# When does a regular-solution liquidus produce a monotectic?

## Question

I am calculating the liquidus of a pure solid A in contact with a binary liquid A–B, and I treat the liquid as a regular solution with interaction parameter $\Omega$. For small $\Omega$ my curve $T(x)$ falls steadily as B is added. For large $\Omega$ it has a dip followed by a hump, so one temperature belongs to three liquid compositions.

At which $\Omega$ does this begin? Why does it begin at $x=1/2$, although a solid on the A side alone makes the problem lopsided? And does the hump mean that there is a monotectic? I would like to use the answer for a melt of the Ge–Pb kind.

## Answer

The onset is at

$$\Omega^*=\frac{2R\,\Delta H}{\Delta S+R\ln 2-R/2},$$

and a monotectic exists for every larger $\Omega$. The seven problems below build this up and then apply it.

**Conventions and premises.** The pressure is fixed and all quantities are molar.

- $x$ is the mole fraction of B in the liquid.
- The solid is pure A. Its enthalpy and entropy of fusion, $\Delta H>0$ and $\Delta S>0$, are constants, so pure A melts at $T_A=\Delta H/\Delta S$.
- $\Omega>0$ is a constant. Relative to the pure liquids, the Gibbs energy of the liquid is
$$\Delta g=RT\,[x\ln x+(1-x)\ln(1-x)]+\Omega x(1-x).$$
- Solid B is left out of the competition between phases.

### Problem 1: the liquidus

*Find the temperature at which a liquid of composition $x$ is in equilibrium with solid A.*

**Solution.** The chemical potential of A is the intercept at $x=0$ of the tangent to the Gibbs energy curve. Relative to pure liquid A it is

$$\Delta\mu_A=\Delta g-x\,\frac{\partial\Delta g}{\partial x}=RT\ln(1-x)+\Omega x^2 .$$

Pure liquid A lies above pure solid A by $\Delta H-T\Delta S$. The difference between the chemical potentials of A in the liquid and in the solid is therefore

$$\phi(x,T)=\Delta H-T\Delta S+RT\ln(1-x)+\Omega x^2 .$$

Setting $\phi=0$ gives the liquidus

$$T_\ell(x)=\frac{\Delta H+\Omega x^2}{D(x)},\qquad D(x)=\Delta S-R\ln(1-x).$$

Here $D>0$ for $0\le x<1$. Since $\phi=D\,(T_\ell-T)$, solid A can grow from the liquid where $T<T_\ell$ and dissolves where $T>T_\ell$.

### Problem 2: the slope and the spinodal

*Show that the liquidus can be horizontal only where it meets the spinodal of the liquid.*

**Solution.** The spinodal is the curve on which the curvature of $\Delta g$ vanishes:

$$\frac{\partial^2\Delta g}{\partial x^2}=\frac{RT}{x(1-x)}-2\Omega=0
\quad\Rightarrow\quad T_s(x)=\frac{2\Omega}{R}\,x(1-x).$$

Now differentiate $T_\ell D=\Delta H+\Omega x^2$, using $D'=R/(1-x)$:

$$T_\ell'\,D=2\Omega x-\frac{R\,T_\ell}{1-x}.$$

The first term on the right equals $R\,T_s/(1-x)$. Hence

$$T_\ell'(x)=\frac{R}{(1-x)\,D(x)}\,\bigl[T_s(x)-T_\ell(x)\bigr].$$

The prefactor is positive. The liquidus falls where it lies above the spinodal, rises where it lies below, and is horizontal where the two meet.

### Problem 3: the horizontal inflection

*Find the composition, temperature and interaction parameter at which the liquidus has a horizontal inflection.*

**Solution.** Differentiate the slope formula once more at a point where $T_\ell'=0$. The bracket vanishes there, so the derivative of the prefactor drops out:

$$T_\ell''=\frac{R}{(1-x)D}\,T_s'=\frac{2\Omega(1-2x)}{(1-x)D}.$$

This is zero only at $x=1/2$. That answers the question about symmetry: the inflection has to sit at the summit of the spinodal, and the spinodal belongs to the liquid alone, which is symmetric in A and B.

The temperature there is the summit temperature, which is the critical temperature of the liquid:

$$T_c=T_s(1/2)=\frac{\Omega}{2R}.$$

The liquidus must pass through this point, $T_\ell(1/2)=T_c$:

$$\Delta H+\frac{\Omega}{4}=\frac{\Omega}{2R}\,(\Delta S+R\ln2).$$

Collecting the terms in $\Omega$ gives

$$\Omega^*=\frac{2R\,\Delta H}{K},\qquad K=\Delta S+R\ln2-\frac R2,\qquad T^*=\frac{\Omega^*}{2R}=\frac{\Delta H}{K}.$$

Because $\ln2>1/2$, $K$ exceeds $\Delta S$, so $\Omega^*$ is positive and $T^*<T_A$.

It remains to check that the point is an inflection. With the first two derivatives zero, the third is

$$T_\ell'''=\frac{R}{(1-x)D}\,T_s''=-\frac{8\,\Omega^*}{\Delta S+R\ln2}<0 .$$

The liquidus therefore falls on both sides of $x=1/2$.

### Problem 4: the shape for every other $\Omega$

*Count the horizontal points of the liquidus below and above $\Omega^*$.*

**Solution.** The sign of the slope is the sign of

$$q(x)=D\,(T_s-T_\ell)=\frac{2\Omega}{R}\,x(1-x)\,D(x)-\Delta H-\Omega x^2 .$$

In its derivative, the term from $D'$ cancels the one from $\Omega x^2$:

$$q'(x)=\frac{2\Omega}{R}\,(1-2x)\,D(x).$$

So $q$ rises up to $x=1/2$ and falls beyond it. At the ends it is negative: $q(0)=-\Delta H$, and $q\to-(\Delta H+\Omega)$ as $x\to1$. Its maximum is

$$q(1/2)=\frac{\Omega K}{2R}-\Delta H=\frac{K}{2R}\,(\Omega-\Omega^*).$$

There are three cases:

- $\Omega<\Omega^*$: $q<0$ everywhere, and the liquidus falls steadily.
- $\Omega=\Omega^*$: there is one horizontal point, the inflection at $x=1/2$.
- $\Omega>\Omega^*$: there are two horizontal points, a minimum at $x_1<1/2$ and a maximum at $x_2>1/2$.

### Problem 5: the hump means a monotectic

*Show that solid A coexists with two liquids at one temperature if $\Omega>\Omega^*$, and at no temperature below $T_c$ otherwise.*

**Solution.** First find the two coexisting liquids. The curve $\Delta g$ is symmetric about $x=1/2$, so below $T_c$ its common tangent is horizontal and touches at $x_b<1/2$ and at $1-x_b$. Setting $\partial\Delta g/\partial x=0$ gives the binodal

$$T_b(x)=\frac{\Omega\,(1-2x)}{R\ln[(1-x)/x]} .$$

With $w=1-2x$ this reads $T_b=\Omega w/(2R\,\mathrm{artanh}\,w)$. The series $\mathrm{artanh}\,w/w=1+w^2/3+w^4/5+\dots$ grows from 1 without bound as $w$ goes from 0 to 1. Hence $T_b$ falls from $T_c$ to zero, and each temperature below $T_c$ has one $x_b$.

Next, compare these liquids with solid A. At a horizontal tangent $\Delta\mu_A=\Delta g$, so along the binodal

$$\frac{\phi_b}{T}=\frac{\Delta H}{T}-\Delta S+\frac{\Delta g(x_b,T)}{T}.$$

Differentiate with respect to $1/T$. The change of $x_b$ contributes nothing, because $\partial\Delta g/\partial x=0$ there:

$$\frac{d(\phi_b/T)}{d(1/T)}=\Delta H+\Omega x_b(1-x_b)>0 .$$

Thus $\phi_b/T$ increases steadily on cooling. Its two ends are as follows:

- At $T_c$, $\phi_b=-q(1/2)=-K(\Omega-\Omega^*)/(2R)$.
- As $T\to0$, $\phi_b/T\to+\infty$, because $\Delta g\ge-RT\ln2$.

If $\Omega>\Omega^*$, $\phi_b$ starts negative and crosses zero once, at a temperature $T_M<T_c$. There solid A, the liquid $x_M$ and the liquid $1-x_M$ coexist. If $\Omega\le\Omega^*$, $\phi_b$ is positive at every temperature below $T_c$. Solid A then forms at the expense of the two liquids, and the miscibility gap is metastable.

The composition $x_M$ lies between the solid at $x=0$ and the liquid at $1-x_M$. On cooling through $T_M$ the reaction is therefore

$$L(x_M)\;\to\;\text{solid A}+L(1-x_M),$$

which is a monotectic. The balance of B gives the molar fractions of the products:

$$f_L=\frac{x_M}{1-x_M},\qquad f_S=\frac{1-2x_M}{1-x_M}.$$

Finally, locate the hump. The spinodal is $T_s=\Omega(1-w^2)/(2R)$. Comparing the series above with $1/(1-w^2)=1+w^2+w^4+\dots$ shows that $T_b>T_s$ for $x\ne1/2$. At $x_M$ and $1-x_M$ the liquidus is thus above the spinodal and falling, so $x_M<x_1$ and $1-x_M>x_2$. The dip and the hump both lie between these compositions, and the horizontal line at $T_M$ replaces them in the equilibrium diagram.

### Problem 6: a melt of the Ge–Pb kind

*In a model melt, A plays the part of Ge and B that of Pb. A made-up reading says that the equimolar melt is a single liquid and begins to deposit solid A at 1100 K. Does this system have a monotectic?*

**Solution.** For the model solid A, take an assumed enthalpy of fusion of 36 kJ/mol and an assumed entropy of fusion of 30 J/(mol K). B is assumed to stay liquid at the temperatures considered. The results belong to this model and not to the real alloy.

Pure A melts at $T_A=$ 1200 K. The onset is at

- $\Omega^*=$ 18.9 kJ/mol,
- $T^*=$ 1139 K.

The liquidus equation at $x=1/2$, solved for the interaction parameter, reads

$$\Omega=4\,\bigl[T_\ell(1/2)\,(\Delta S+R\ln2)-\Delta H\bigr].$$

The reading gives $\Omega=$ 13.4 kJ/mol. This is below $\Omega^*$, so the model system has no monotectic, and its liquidus falls steadily.

Two checks follow from the earlier problems. The critical temperature $\Omega/(2R)$ is 803 K, below the reading, which agrees with the single liquid. The slope formula of Problem 2 gives a change of −1.38 K per mole percent of B at $x=1/2$.

The equation for $\Omega$ also turns the criterion into a temperature. $T_\ell(1/2)$ increases with $\Omega$ and equals $T^*$ at the onset. The reading lies 39.0 K below that mark.

### Problem 7: the same solid with a stronger repulsion

*Keep solid A and raise the interaction parameter to an assumed 22 kJ/mol. Find the monotectic.*

**Solution.** Now $\Omega>\Omega^*$, so Problem 5 guarantees one monotectic. It lies where the liquidus crosses the binodal on the A-rich side:

$$\frac{\Delta H+\Omega x_M^2}{\Delta S-R\ln(1-x_M)}=\frac{\Omega\,(1-2x_M)}{R\ln[(1-x_M)/x_M]} .$$

The numerical root and the quantities that follow from it are:

| Quantity | Value |
|---|---|
| A-rich liquid, $x_M$ | 0.209 |
| B-rich liquid, $1-x_M$ | 0.791 |
| monotectic temperature $T_M$ | 1156.9 K |
| critical temperature $T_c$ | 1323.0 K |
| liquidus minimum, at $x_1=$ 0.320 | 1152.0 K |
| liquidus maximum, at $x_2=$ 0.670 | 1169.8 K |

The monotectic temperature lies between the minimum and the maximum of the calculated liquidus. When the A-rich liquid reacts at $T_M$, a fraction 0.736 of its moles becomes solid A, and a fraction 0.264 becomes the B-rich liquid.

For this model solid, the two interaction parameters lie on opposite sides of $\Omega^*$: the weaker repulsion gives a steadily falling liquidus, and the stronger one gives a monotectic.

The three cases of Problem 4 are plotted here as calculated liquidus curves for the model solid, with $\Delta H=$ 36 kJ/mol and $\Delta S=$ 30 J/(mol K) held fixed and $\Omega=$ 13.4, 18.9 and 22 kJ/mol. The lowest curve falls steadily, the middle one becomes horizontal only at $x=1/2$, and the highest has the dip and the hump. The horizontal line at $T_M$ cuts the highest curve three times, and the two outer crossings are the liquids that coexist with solid A at the monotectic.

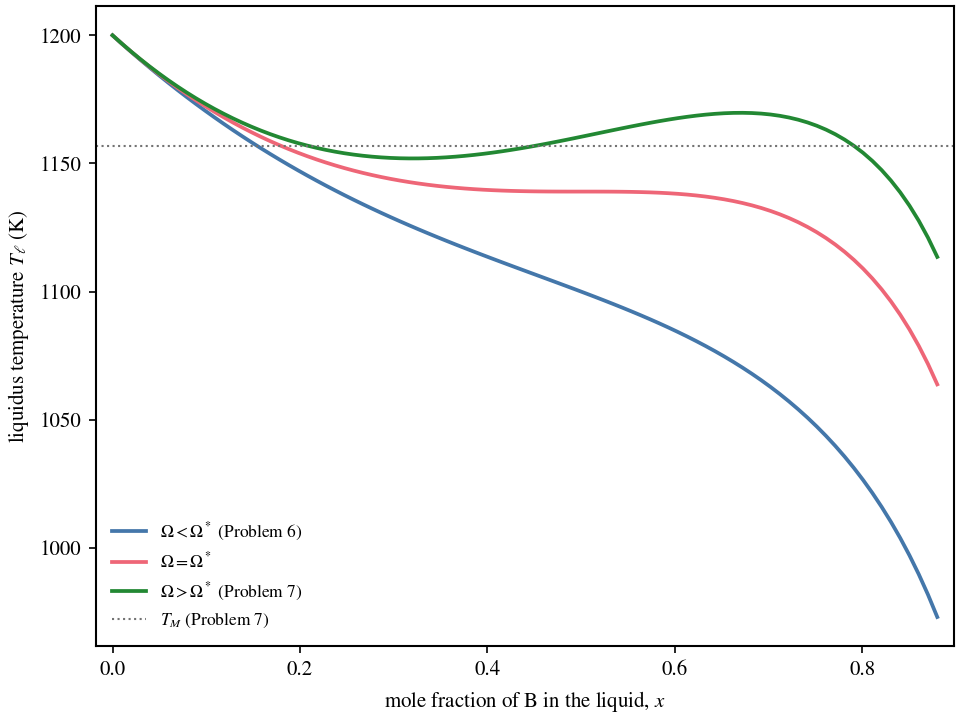

